# The double ring-shaped oscillator: a wrong vertical ladder and its repair

An inverse-square barrier in the midplane splits a ring-shaped oscillator into two stacked rings. The attempt in Section 2 is **wrong**. It keeps the unit level spacing of the vertical oscillator after the barrier has been added, and so predicts half the correct vertical excitation energy. Counting states exposes the error, and a commutator locates it.

## 1. Model and conventions

Consider one electron with a constant effective mass $\mu$ and no applied field. Spin is not counted. In cylindrical coordinates $(\rho,\varphi,z)$, with $r^2=\rho^2+z^2$ and $z$ along the stacking axis, its envelope function obeys the Schrödinger equation with the potential

$$
V=\frac{\mu\omega^2r^2}{2}+\frac{\hbar^2B}{2\mu\rho^2}+\frac{\hbar^2g}{2\mu z^2},
\qquad g=c^2-\frac14 . \tag{1}
$$

The pure numbers $B>0$ and $c>1/2$ set the strengths of two repulsive barriers. We admit normalisable states with finite mean kinetic and potential energy, and measure lengths in units of $\ell=\sqrt{\hbar/(\mu\omega)}$.

**One ring.** Without the last term, the potential has its minimum on a circle of radius $\rho_0=\ell B^{1/4}$ in the plane $z=0$. It is a sum of a planar and a vertical part, so the energies add. For the angular factor $e^{im\varphi}$, with integer $m$, the barrier on the axis adds $B$ to the $m^2$ of the centrifugal term. The planar energy, derived in Section 5, is

$$
E_\rho=\hbar\omega\,(2n_\rho+M+1),\qquad M=\sqrt{m^2+B}. \tag{2}
$$

The vertical motion is a harmonic oscillator with energy $\hbar\omega(n_z+1/2)$. The ring-shaped oscillator therefore has

$$
E=\hbar\omega\left(2n_\rho+n_z+M+\frac32\right),\qquad n_\rho,n_z=0,1,2,\dots \tag{3}
$$

**Two rings.** The last term of (1) moves the minimum to two circles at $z=\pm\ell g^{1/4}$, a distance $d=2\ell g^{1/4}$ apart. With $\xi=z/\ell$ and the vertical energy written as $\hbar\omega\varepsilon$, the vertical equation is

$$
h\chi=\varepsilon\chi,\qquad
h=-\frac12\frac{d^2}{d\xi^2}+\frac{\xi^2}{2}+\frac{g}{2\xi^2}. \tag{4}
$$

Near $\xi=0$ its solutions behave as $|\xi|^{1/2+c}$ or $|\xi|^{1/2-c}$. The second makes the mean barrier energy diverge and is excluded. The first vanishes at the midplane together with its slope, so no current crosses that plane. The two half-spaces are independent, and each vertical level occurs twice, once for each ring.

**The example.** We model a vertically stacked pair of InGaAs rings with four assumed parameters:

- effective mass $\mu$ = 0.05 $m_e$, where $m_e$ is the free-electron mass;
- confinement energy $\hbar\omega$ = 20 meV;
- ring radius $\rho_0$ = 18 nm;
- vertical separation $d$ = 24 nm.

They give $\ell$ = 8.73 nm, $B=(\rho_0/\ell)^4$ = 18.1, $g=(d/2\ell)^4$ = 3.57 and $c$ = 1.95. All numerical results below belong to this model, not to the material.

## 2. The attempt (wrong)

**Step 1.** The new barrier depends on $z$ and not on $\rho$ or $\varphi$. The problem still separates, and the planar energy (2) is unchanged.

**Step 2.** On the side $\xi>0$, combine the allowed power at the barrier with the Gaussian decay of the oscillator:

$$
\chi_0\propto\xi^{c+1/2}e^{-\xi^2/2},\qquad h\chi_0=(c+1)\chi_0 . \tag{5}
$$

Substitution in (4) confirms the eigenvalue. The function has no node for $\xi>0$, so it is the vertical ground state.

**Step 3.** The attempt now argues that the term $\xi^2/2$ is unchanged, so that the oscillator's raising operator

$$
a^\dagger=\frac{1}{\sqrt2}\left(\xi-\frac{d}{d\xi}\right)
$$

should still add one quantum at a time. It keeps $n_z$ and shifts the bottom of the ladder from $1/2$ to $c+1$:

$$
\varepsilon_{\text{wrong}}=n_z+c+1,\qquad n_z=0,1,2,\dots\qquad\textbf{(wrong)} \tag{6}
$$

**Step 4.** Adding the planar energy gives

$$
E_{\text{wrong}}=\hbar\omega\,(2n_\rho+n_z+M+c+2).\qquad\textbf{(wrong)} \tag{7}
$$

For the example, this places the ground state at 164.1 meV and, wrongly, the first vertical excitation 20.0 meV above it.

## 3. The symptom: a repulsive barrier lowers levels

Number the vertical levels on the whole $z$ axis in ascending order, $j=0,1,2,\dots$, counting a doubled level twice. By the min–max principle, adding a non-negative potential and restricting the admissible functions cannot lower the $j$-th eigenvalue. Without the barrier that eigenvalue is $j+1/2$. With the barrier we must therefore have

$$
\varepsilon_j\ge j+\frac12 . \tag{8}
$$

In (6), each value of $n_z$ supplies two states, one in each ring, which occupy the places $j=2n_z$ and $j=2n_z+1$. For the upper of these, (8) demands

$$
n_z+c+1\ge 2n_z+\frac32,\qquad\text{that is,}\qquad n_z\le c-\frac12 .
$$

Whatever the barrier strength, a large enough $n_z$ breaks this condition. In the example the violation begins at $n_z=2$:

| Place $j$ | $n_z$ in (6) | Lower bound (8), meV | Wrong level (6), meV | Bound obeyed? |
|---|---|---|---|---|
| 1 | 0 | 30.0 | 59.1 | yes |
| 3 | 1 | 70.0 | 79.1 | yes |
| 5 | 2 | 110.0 | 99.1 | no |
| 7 | 3 | 150.0 | 119.1 | no |

The wrong ladder holds two states per interval $\hbar\omega$, whereas the oscillator without the barrier holds one. A repulsive term has apparently doubled the density of vertical states.

The limit $c\to1/2$ identifies the surplus. There $g$ tends to zero, but the condition $\chi(0)=0$ remains, so each half-space is half an oscillator bounded by a hard wall. Its states are the odd oscillator states, with $\varepsilon=3/2,\,7/2,\,11/2,\dots$ Equation (6) gives $3/2,\,5/2,\,7/2,\dots$ instead. The extra value $5/2$ belongs to the even function $(2\xi^2-1)e^{-\xi^2/2}$, which does not vanish at the wall.

## 4. The faulty line

Steps 1 and 2 are correct, and Step 4 is an addition. The fault is in **Step 3, equation (6)**.

An operator raises every eigenvalue by one if its commutator with $h$ equals the operator itself and if it maps admissible states to admissible states. The oscillator part of $h$ satisfies the commutator condition. For an added potential $U(\xi)$, however, $[U,-d/d\xi]=U'$. With $U=g/(2\xi^2)$ this gives

$$
[h,a^\dagger]=a^\dagger-\frac{g}{\sqrt2\,\xi^3}. \tag{9}
$$

Step 3 silently drops the last term. It also produces the wrong power at the midplane, because

$$
a^\dagger\chi_0=\frac{1}{\sqrt2}\left(2\xi-\frac{c+1/2}{\xi}\right)\chi_0
$$

starts as $\xi^{c-1/2}$, whereas every eigenfunction starts as $\xi^{c+1/2}$. This second defect survives at $c=1/2$, where the extra term in (9) disappears: $a^\dagger\chi_0$ is then proportional to the even function of Section 3 and violates the wall condition $\chi(0)=0$.

The premise that an unchanged $\xi^2/2$ means an unchanged vibration frequency is false as well. At the bottom of either well, $\xi^4=g$, and the curvature of the vertical potential is

$$
\frac{d^2}{d\xi^2}\left(\frac{\xi^2}{2}+\frac{g}{2\xi^2}\right)=1+\frac{3g}{\xi^4}=4 .
$$

The barrier contributes three times the curvature of the parabola. The frequency of small vertical oscillations is thus $2\omega$ for every $g>0$.

## 5. The mended derivation

Write the envelope function as $\psi=\rho^{-1/2}u(\rho)\,e^{im\varphi}\chi(z)$. The factor $\rho^{-1/2}$ removes the first derivative from the radial equation and turns $M^2$ into $M^2-1/4$. The radial and vertical equations then have the same form on the half-line $x>0$:

$$
-\frac12f''+\left(\frac{x^2}{2}+\frac{\nu^2-1/4}{2x^2}\right)f=\varepsilon f . \tag{10}
$$

For the radial motion $x=\rho/\ell$ and $\nu=M$. For the vertical motion $x=|z|/\ell$ and $\nu=c$. In both cases finite mean potential energy selects $f\propto x^{\nu+1/2}$ at the origin.

Substitute $f=x^{\nu+1/2}e^{-x^2/2}w(t)$ with $t=x^2$. Equation (10) becomes Kummer's equation,

$$
t\,w''+(\nu+1-t)\,w'+n\,w=0,\qquad n=\frac{\varepsilon-\nu-1}{2}. \tag{11}
$$

The admissible solution is the power series $w=\sum_i w_it^i$, whose coefficients obey

$$
w_{i+1}=\frac{i-n}{(i+1)(i+\nu+1)}\,w_i .
$$

If the series does not terminate, $w$ grows as $e^t$ times a power of $t$. Then $f$ grows as $e^{x^2/2}$ times a power of $x$ and cannot be normalised. The series terminates when $n$ is a non-negative integer, and $w$ is then proportional to the associated Laguerre polynomial $L_n^\nu$. The eigenvalues and the eigenfunctions, normalised on $x>0$, are

$$
\varepsilon=2n+\nu+1,\qquad
f_n=\sqrt{\frac{2\,n!}{\Gamma(n+\nu+1)}}\;x^{\nu+1/2}e^{-x^2/2}L_n^\nu(x^2). \tag{12}
$$

The polynomial is one in $x^2$. Each additional node raises its degree in $x$ by two and the energy by $2\hbar\omega$.

Setting $\nu=M$ and $n=n_\rho$ proves (2). Setting $\nu=c$ and $n=k$, where $k$ counts the vertical nodes inside one half-space, gives the replacement for (6):

$$
\varepsilon=2k+c+1,\qquad k=0,1,2,\dots \tag{13}
$$

The spectrum of the double ring-shaped oscillator is the sum of the two parts:

$$
\boxed{E=\hbar\omega\,(2N+M+c+2),\qquad N=n_\rho+k,\qquad M=\sqrt{m^2+B}} \tag{14}
$$

At fixed $N$, the number $n_\rho$ runs from $0$ to $N$ and determines $k$. There are therefore **$N+1$ states per $m$ and per half-space**. Counting both rings and both signs of $m$, a level with given $N$ and $|m|$ holds $2(N+1)$ states for $m=0$ and $4(N+1)$ otherwise.

**The symptom is gone.** The pair with index $k$ occupies the places $j=2k$ and $j=2k+1$. The bound (8) now reads $2k+c+1\ge2k+3/2$, which holds for every $k$ because $c>1/2$. As $c\to1/2$, equation (13) tends to $2k+3/2$, the hard-wall ladder, and (14) reduces to (3) with $n_z=2k+1$.

The vertical energy $\hbar\omega\varepsilon$ is varied in the figure, which counts the vertical states of both rings up to that energy at fixed $\hbar\omega$ = 20 meV and $c$ = 1.95 and compares them with the oscillator without the barrier, whose count they may not exceed by (8). The wrong staircase climbs twice as fast on average as this bound and first exceeds it at 99.1 meV. The correct one starts at the same ground level, but gains two states only every $2\hbar\omega$ and stays below the bound.

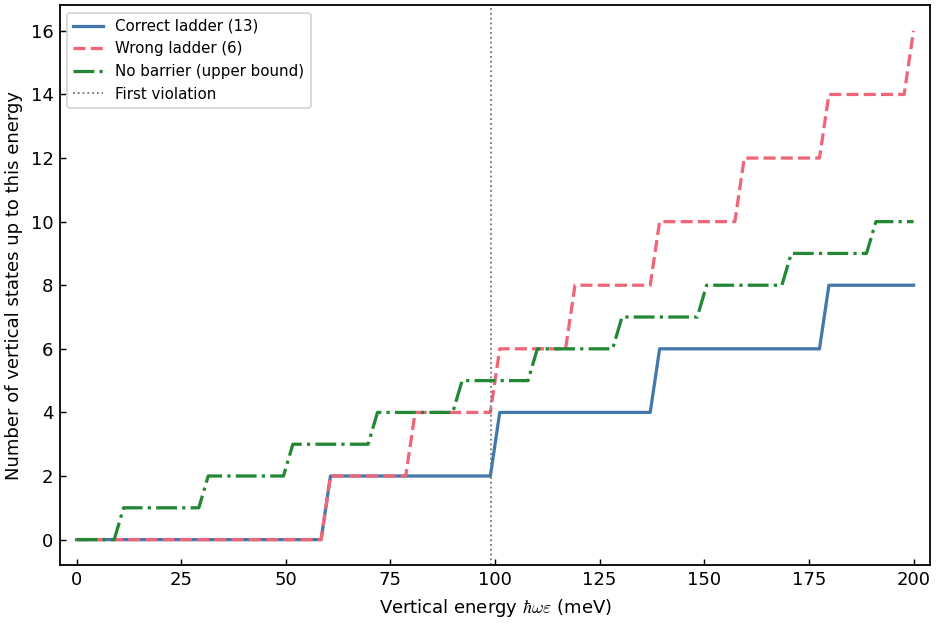

**The ladder operator can be mended too.** Define

$$
b^\dagger=(a^\dagger)^2-\frac{g}{2\xi^2}=\xi^2-\xi\frac{d}{d\xi}-\frac12-h .
$$

The commutators $[h,\xi^2]=-1-2\xi\,d/d\xi$ and $[h,\xi\,d/d\xi]=2h-2\xi^2$ combine to give $[h,b^\dagger]=2b^\dagger$. Acting on the ground state, $b^\dagger\chi_0=2(\xi^2-c-1)\chi_0$. This has the allowed power at the midplane and is proportional to the $k=1$ state of (12).

## 6. The size of the error in the stacked pair

**Spurious levels.** The terms of (7) with even $n_z=2k$ reproduce (14). Those with odd $n_z$ form a second copy of the whole spectrum, shifted up by $\hbar\omega$, and none of the states in that copy exists. For one value of $m$ and one ring, the numbers of states are:

| Energy above the lowest state of that $m$ | Wrong count, from (7) | Correct count, from (14) |
|---|---|---|
| $0$ | 1 | 1 |
| $\hbar\omega$ | 1 | 0 |
| $2\hbar\omega$ | 2 | 2 |
| $3\hbar\omega$ | 2 | 0 |
| $4\hbar\omega$ | 3 | 3 |

The ground energy is the same in both formulas. So is the splitting between $m=0$ and $m=\pm1$, which equals $\hbar\omega(\sqrt{B+1}-\sqrt B)$. A check on either quantity cannot detect the slip.

**Vertical absorption line.** In the electric-dipole approximation, light polarised along $z$ couples through the operator $z$, which conserves $n_\rho$, $m$ and the half-space. The lowest such transition from the ground state is $k=0\to1$, at $\Delta E=2\hbar\omega$. With $L_1^c(\xi^2)=c+1-\xi^2$, equation (12) gives its matrix element in the upper ring and its oscillator strength:

$$
z_{10}=-\frac{\ell\,\Gamma(c+3/2)}{2\sqrt{c+1}\;\Gamma(c+1)},\qquad
F=\frac{2\mu\,\Delta E\,z_{10}^2}{\hbar^2}=\frac{\Gamma(c+3/2)^2}{(c+1)\,\Gamma(c+1)^2}.
$$

For a constant mass and a local potential, the Thomas–Reiche–Kuhn rule says that the strengths of all $z$-polarised transitions from the ground state sum to one. In the example $F$ = 0.919, so this line carries most of the total. The attempt puts it at half its correct energy.

**Thermal occupation.** Let the electron be in equilibrium at temperature $T$, and write $q=e^{-\hbar\omega/k_BT}$. Since the energies add, the vertical index has its own Boltzmann distribution. This is a geometric series with ratio $q^2$ for the correct ladder and $q$ for the wrong one. The probability of vertical excitation is therefore $q^2$, whereas the attempt gives $q$. The partition functions differ by the factor

$$
\frac{Z_{\text{wrong}}}{Z}=\frac{1-q^2}{1-q}=1+q .
$$

| Quantity in the model | Wrong | Correct |
|---|---|---|
| Ground energy, meV | 164.1 | 164.1 |
| Splitting from $m=0$ to $m=\pm1$, meV | 2.32 | 2.32 |
| First vertical excitation, meV | 20.0 | 40.0 |
| Frequency of that line, THz | 4.84 | 9.67 |
| Probability of vertical excitation at 77 K, % | 4.91 | 0.241 |
| Probability of vertical excitation at 300 K, % | 46.1 | 21.3 |

The attempt overestimates the excitation probability by the factor $1/q$, which is 20.4 at 77 K and 2.17 at 300 K. Its partition function is too large by 4.91 % and 46.1 %, respectively.

**Parameter extraction.** Suppose the model's vertical line at 40.0 meV is used to determine $\omega$. Reading it with (7) returns $\hbar\omega$ = 40.0 meV instead of 20 meV. At fixed mass, the extracted spring constant $\mu\omega^2$ is then four times too large. At fixed ring radius and separation, the barrier strengths $B=(\mu\omega\rho_0^2/\hbar)^2$ and $g=(\mu\omega d^2/4\hbar)^2$ are four times too large as well.